# Subthreshold swing of a fully depleted film with traps at both interfaces

Two potentials are enough to obtain the subthreshold swing of a fully depleted germanium-on-insulator transistor: $\psi_f$ at the front surface, under the gate, and $\psi_b$ at the back surface, on the buried insulator. For conduction at the front surface and a depleted back surface, the result is

$$
S=\ln(10)\,\frac{kT}{q}\left[1+\frac{C_{itf}}{C_{ox}}+\frac{C_s}{C_{ox}}\,\frac{C_{box}+C_{itb}}{C_s+C_{box}+C_{itb}}\right].
$$

All capacitances are per unit area:

- $C_{ox}$ and $C_{box}$ belong to the gate insulator and the buried insulator.
- $C_s=\varepsilon_s/t_s$ belongs to the film, with permittivity $\varepsilon_s$ and thickness $t_s$.
- $C_{itf}=q^2D_f$ and $C_{itb}=q^2D_b$ belong to the front and back traps. $D$ is the trap density per unit area and energy, and $q>0$ is the elementary charge.

## Premises

The device is an n-channel transistor with fixed source, drain and substrate voltages. The substrate acts as a conductor.

1. The current flows in a sheet at the front surface and follows $I=K\exp(q\psi_f/kT)$, with $K$ independent of the gate voltage $V_g$.
2. Mobile charge is left out of the charge balance.
3. The traps stay in equilibrium with an electron Fermi level that does not move with $V_g$.
4. The trap density is uniform in energy, so a rise $\delta\psi$ of the surface potential changes the trap charge by $-q^2D\,\delta\psi$.

The swing is defined as $S=dV_g/d\log_{10}I$. Premise 1 turns it into

$$
S=\ln(10)\,\frac{kT}{q}\,\frac{dV_g}{d\psi_f}.
$$

What remains is to find $dV_g/d\psi_f$.

## The two-node model

Join the gate to node $f$ by $C_{ox}$, node $f$ to node $b$ by $C_s$, and node $b$ to the substrate by $C_{box}$. The traps add $C_{itf}$ from node $f$ to a fixed potential, and $C_{itb}$ from node $b$ to a fixed potential. For a small gate step $\delta V_g$, charge balance at the two nodes reads

$$
C_{ox}(\delta V_g-\delta\psi_f)=C_{itf}\,\delta\psi_f+C_s(\delta\psi_f-\delta\psi_b),
$$

$$
C_s(\delta\psi_f-\delta\psi_b)=(C_{box}+C_{itb})\,\delta\psi_b .
$$

The second equation gives the fraction of the front potential step that reaches the back:

$$
r=\frac{\delta\psi_b}{\delta\psi_f}=\frac{C_s}{C_s+C_{box}+C_{itb}} .
$$

Therefore

$$
C_s(\delta\psi_f-\delta\psi_b)=C_s(1-r)\,\delta\psi_f=\frac{C_s(C_{box}+C_{itb})}{C_s+C_{box}+C_{itb}}\,\delta\psi_f .
$$

This is the film capacitance in series with the parallel pair $C_{box}+C_{itb}$. Inserting it in the first equation and dividing by $C_{ox}\,\delta\psi_f$ gives the bracket in the formula for $S$.

## Comparison with the continuous film

A real film has a potential $\psi(x)$ at every depth, with $x=0$ at the front and $x=t_s$ at the back. Let it contain any fixed charge density $\rho(x)$, so that $\varepsilon_s\psi''=-\rho$. Multiply this equation by $1-x/t_s$ and integrate by parts. The displacement $-\varepsilon_s\psi'$ at the front is then

$$
-\varepsilon_s\psi'(0)=C_s(\psi_f-\psi_b)-\int_0^{t_s}\rho\left(1-\frac{x}{t_s}\right)dx .
$$

The weight $x/t_s$ gives, in the same way,

$$
-\varepsilon_s\psi'(t_s)=C_s(\psi_f-\psi_b)+\int_0^{t_s}\rho\,\frac{x}{t_s}\,dx .
$$

The film is thus equivalent to one capacitor $C_s$ plus a constant charge on each node. Constant charges shift the potentials but vanish from the derivative with respect to $V_g$. The same holds for fixed insulator charge and for work-function differences. Under the stated premises, the two-node model therefore gives the same swing as the continuous film.

For a general trap charge $Q(\psi)$ at either surface, the same derivation holds with $C_{it}=-dQ/d\psi$ at the bias considered. The swing is then a local one.

### When the traps end at the band edges

Let $D$ be uniform inside the gap and zero outside. With the Fermi level a distance $a$ above the valence edge and $b$ below the conduction edge, integrating the derivative of the Fermi function over the gap gives

$$
C_{it}=q^2D\left[1-\frac{1}{1+e^{a/kT}}-\frac{1}{1+e^{b/kT}}\right].
$$

The trap levels are taken with unit degeneracy factor. The germanium gap is 0.66 eV at 300 K (compiled value, Wing 2021). Assume that at both surfaces the Fermi level stays at least 0.2 eV from each band edge. Each subtracted term is then at most $1/(1+e^{\delta/kT})$, where $\delta$ is that distance. At 300 K, replacing the bracket by 1 changes $C_{it}$ by at most a fraction 8.7 × 10⁻⁴ of $q^2D$. The numbers below use $C_{it}=q^2D$.

## Numbers for a germanium-on-insulator film

The temperature is 300 K and the front trap density is 2 × 10¹² cm$^{-2}$ eV$^{-1}$. The static dielectric constant of germanium is 16.2 at 300 K (compiled value, Ioffe Institute). The other parameters are assumed:

- film thickness 10 nm
- back trap density 4 × 10¹² cm$^{-2}$ eV$^{-1}$
- relative permittivity 4 for both insulators
- gate insulator thickness 2 nm and buried insulator thickness 20 nm

The results belong to this model device. Its capacitance ratios are:

| Ratio | Value |
|---|---|
| $C_s/C_{ox}$ | 0.810 |
| $C_{box}/C_{ox}$ | 0.100 |
| $C_{itf}/C_{ox}$ | 0.181 |
| $C_{itb}/C_{ox}$ | 0.362 |

The back surface follows the front with $r=$ 0.637, and the bracket equals 1.48. Switching each set of traps on and off gives:

| Traps present | $S$ (mV per decade) |
|---|---|
| none | 64.8 |
| front | 75.6 |
| back | 77.0 |
| front and back | 87.8 |

The bracket contains no product of $C_{itf}$ and $C_{itb}$. The increases caused by the two sets of traps therefore add.

## What a back trap costs

Differentiating the bracket, here called $n$, gives

$$
\frac{\partial n}{\partial C_{itf}}=\frac{1}{C_{ox}},\qquad
\frac{\partial n}{\partial C_{itb}}=\frac{r^2}{C_{ox}} .
$$

A small addition of back traps counts $r^2$ times as much as the same addition at the front. In the model device, with its traps present, $r^2=$ 0.406.

For a finite back density, let $r_0=C_s/(C_s+C_{box})$ be the value of $r$ without back traps. Subtracting the two series capacitances gives

$$
\frac{C_s(C_{box}+C_{itb})}{C_s+C_{box}+C_{itb}}-\frac{C_sC_{box}}{C_s+C_{box}}=r_0\,r\,C_{itb}.
$$

Suppose someone extracts a trap density from $S$ but assigns all traps to the front. The apparent density is then

$$
D_{app}=D_f+r_0\,r\,D_b .
$$

For the model device this is 4.27 × 10¹² cm$^{-2}$ eV$^{-1}$, compared with the true front density of 2 × 10¹² cm$^{-2}$ eV$^{-1}$. One value of $S$ fixes this combination of densities; separating $D_f$ from $D_b$ needs a second condition.

As $C_{itb}\to\infty$, the back potential stops moving and $r\to0$. The bracket approaches $1+(C_{itf}+C_s)/C_{ox}$. With the front traps and the other parameters unchanged, the swing then approaches 118.5 mV per decade. Within the model, this is the upper bound on $S$ as the back trap density increases.

The swing rises from its value without back traps, 75.6 mV per decade, and levels off at the upper bound, with half of the rise reached at $D_b=(C_s+C_{box})/q^2=$ 1.0 × 10¹³ cm$^{-2}$ eV$^{-1}$. The curve shows $S$ against the back trap density at 300 K, with the front density held at 2 × 10¹² cm$^{-2}$ eV$^{-1}$ and the film and both insulators as in the model device.

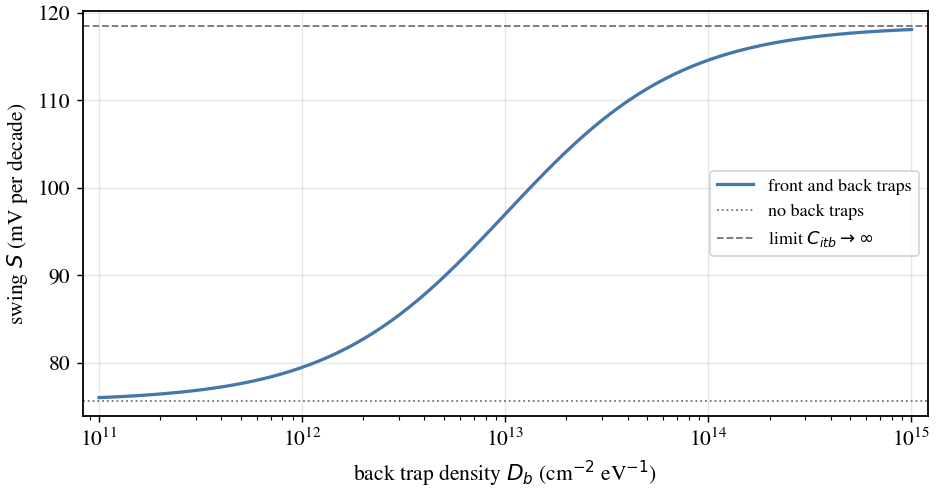

